**Barrier and conventions.** The layout is TaN/Si₃N₄/TaN with a nitride thickness $t=$ 2 nm. It is treated as a model stack with a rectangular barrier at zero bias. The in-plane wavevector $\mathbf k_t$ is conserved, the barrier mass $m_b$ is isotropic, and the total energy $E$ lies $\phi=U-E>0$ below the barrier top $U$. The transmission is taken as $T=A\,e^{-2\kappa t}$, with $A$ independent of $k_t=|\mathbf k_t|$.

**On "at fixed total energy".** Inside the barrier $E=U+\hbar^2(k_t^2-\kappa^2)/2m_b$, so

$$\kappa^2=\kappa_0^2+k_t^2,\qquad \kappa_0=\frac{\sqrt{2m_b\phi}}{\hbar}.$$

Fixing the normal energy $E_x=E-\hbar^2k_t^2/2m_c$ instead, with $m_c$ the electrode mass, gives

$$\kappa^2=\frac{2m_b(U-E_x)}{\hbar^2}+\Big(1-\frac{m_b}{m_c}\Big)k_t^2 .$$

For $m_b=m_c$ the dependence on $k_t$ then vanishes. The filter therefore refers to fixed $E$: transverse motion takes energy from the normal motion.

**On "approximately".** For $k_t\ll\kappa_0$,

$$2\kappa t=2\kappa_0t+\frac{t k_t^2}{\kappa_0}-\frac{t k_t^4}{4\kappa_0^3}+\dots$$

The first two terms give $T(k_t)\approx T(0)\,e^{-tk_t^2/\kappa_0}$. Since the third term sits in an exponent, it must be small compared with 1, not merely with the second term. At $k_t^2=\kappa_0/t$ its magnitude is $1/(4\kappa_0t)$, so a thick barrier justifies the Gaussian where it has fallen by a factor $e$.

For $k_t\gg\kappa_0$ the expansion is $2\kappa t=2k_tt+\kappa_0^2t/k_t+\dots$, and the decay is exponential in $k_t$. The leading forms of $\ln[T(0)/T(k_t)]$, namely $tk_t^2/\kappa_0$ and $2k_tt$, cross at $k_t=2\kappa_0$.

**On "uniform supply".** The incident flux contains a velocity, yet the average needs no velocity factor. At fixed $\mathbf k_t$, $v_x\,dk_x/2\pi=dE/2\pi\hbar$, because $v_x=\hbar^{-1}\partial E/\partial k_x$. With equal occupation and one incoming branch per $\mathbf k_t$, each transverse state supplies the same flux per energy interval. Transmitted electrons, counted by flux, thus carry the weight $T(k_t)\,k_t\,dk_t$. Let the supply fill a disc $k_t\le K$.

**On dimensions.** The factor $A$ cancels from the mean, and $\phi$ and $m_b$ enter through $\kappa_0$. Three quantities remain, $\kappa_0$, $t$ and $K$, so

$$\langle k_t^2\rangle=\frac{\kappa_0}{t}\,F(s,q),\qquad s=2\kappa_0t,\quad q=\frac{tK^2}{\kappa_0}.$$

**On "wide": the limit $K\to\infty$.** Since $k_t\,dk_t=\kappa\,d\kappa$, the integrals are elementary:

$$\langle k_t^2\rangle=\frac{\int_{\kappa_0}^{\infty}(\kappa^2-\kappa_0^2)\,\kappa e^{-2\kappa t}d\kappa}{\int_{\kappa_0}^{\infty}\kappa e^{-2\kappa t}d\kappa}=\frac{1}{2t^2}\Big(s+2+\frac{1}{s+1}\Big).$$

- Large $s$: $\langle k_t^2\rangle=\dfrac{\kappa_0}{t}\Big(1+\dfrac{1}{\kappa_0t}+\dots\Big)$. The leading term scales as $\sqrt{m_b\phi}/t$.
- Small $s$: $\langle k_t^2\rangle=\dfrac{3}{2t^2}+2\kappa_0^2+\dots$. The leading term depends on thickness alone; barrier height and mass enter through the correction $4m_b\phi/\hbar^2$.

The leading terms cross at $s=3$. With the other parameters held fixed, this means

$$t_*=\frac{3}{2\kappa_0},\qquad \phi_*=\frac{9\hbar^2}{8m_bt^2},\qquad m_{b*}=\frac{9\hbar^2}{8\phi t^2}.$$

**On a supply that is not wide.** Let $s\to\infty$ at fixed $q$. The quartic term at the disc edge is $q^2/2s$ and vanishes, so the Gaussian holds across the disc:

$$\langle k_t^2\rangle=\frac{\kappa_0}{t}\Big[1-\frac{q}{e^q-1}\Big].$$

- Small $q$: $\dfrac{K^2}{2}\Big(1-\dfrac q6+\dots\Big)$. The electrode sets the mean.
- Large $q$: $\dfrac{\kappa_0}{t}\big(1-qe^{-q}+\dots\big)$. The barrier sets it.

The leading terms cross at $q=2$, or $K_*=\sqrt{2\kappa_0/t}$.

The order of limits matters. At fixed $K$, $t\to0$ makes $T$ uniform over the disc and gives $K^2/2$; the result $3/2t^2$ requires $K\to\infty$ first.

**On numbers.** The model takes an assumed $\phi=$ 2 eV, an assumed $m_b=$ 0.5 $m_e$ (with $m_e$ the free-electron mass) and an assumed supply radius $K=$ 8 nm⁻¹.

| Quantity | Value |
|---|---|
| $\kappa_0$ | 5.12 nm⁻¹ |
| $s$ | 20.5 |
| $q$ | 25.0 |
| $\kappa_0/t$ | 2.56 nm⁻² |
| $\langle k_t^2\rangle$, $K\to\infty$ | 2.82 nm⁻² |
| $\langle k_t^2\rangle$, integrated to $K$ | 2.82 nm⁻² |
| $t_*$ | 0.293 nm |
| $\phi_*$ | 42.9 meV |
| $m_{b*}/m_e$ | 0.0107 |
| $K_*$ | 2.26 nm⁻¹ |

The model stack lies on the thick side of $t_*$ and the wide side of $K_*$. The closed form for $K\to\infty$ exceeds $\kappa_0/t$ by 9.99 %, and the root-mean-square transverse wavevector it gives is 1.68 nm⁻¹.

The closed form for $K\to\infty$ is compared with its two leading terms and with the mean integrated to $K=$ 8 nm⁻¹, as the thickness $t$ varies at fixed $\phi=$ 2 eV and $m_b=$ 0.5 $m_e$. The closed form passes from $3/2t^2$ to $\kappa_0/t$ around $t_*$, where these two terms cross. The mean over the finite disc joins it for thick barriers but levels off towards $K^2/2$ for thin ones.

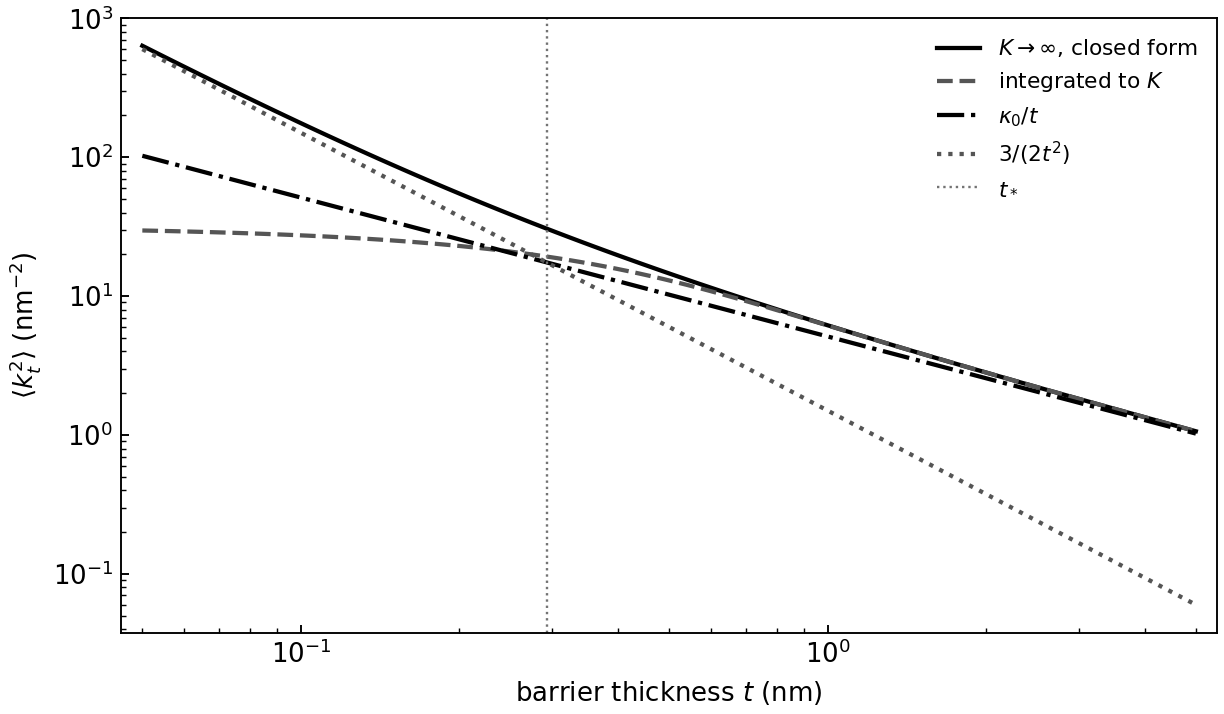

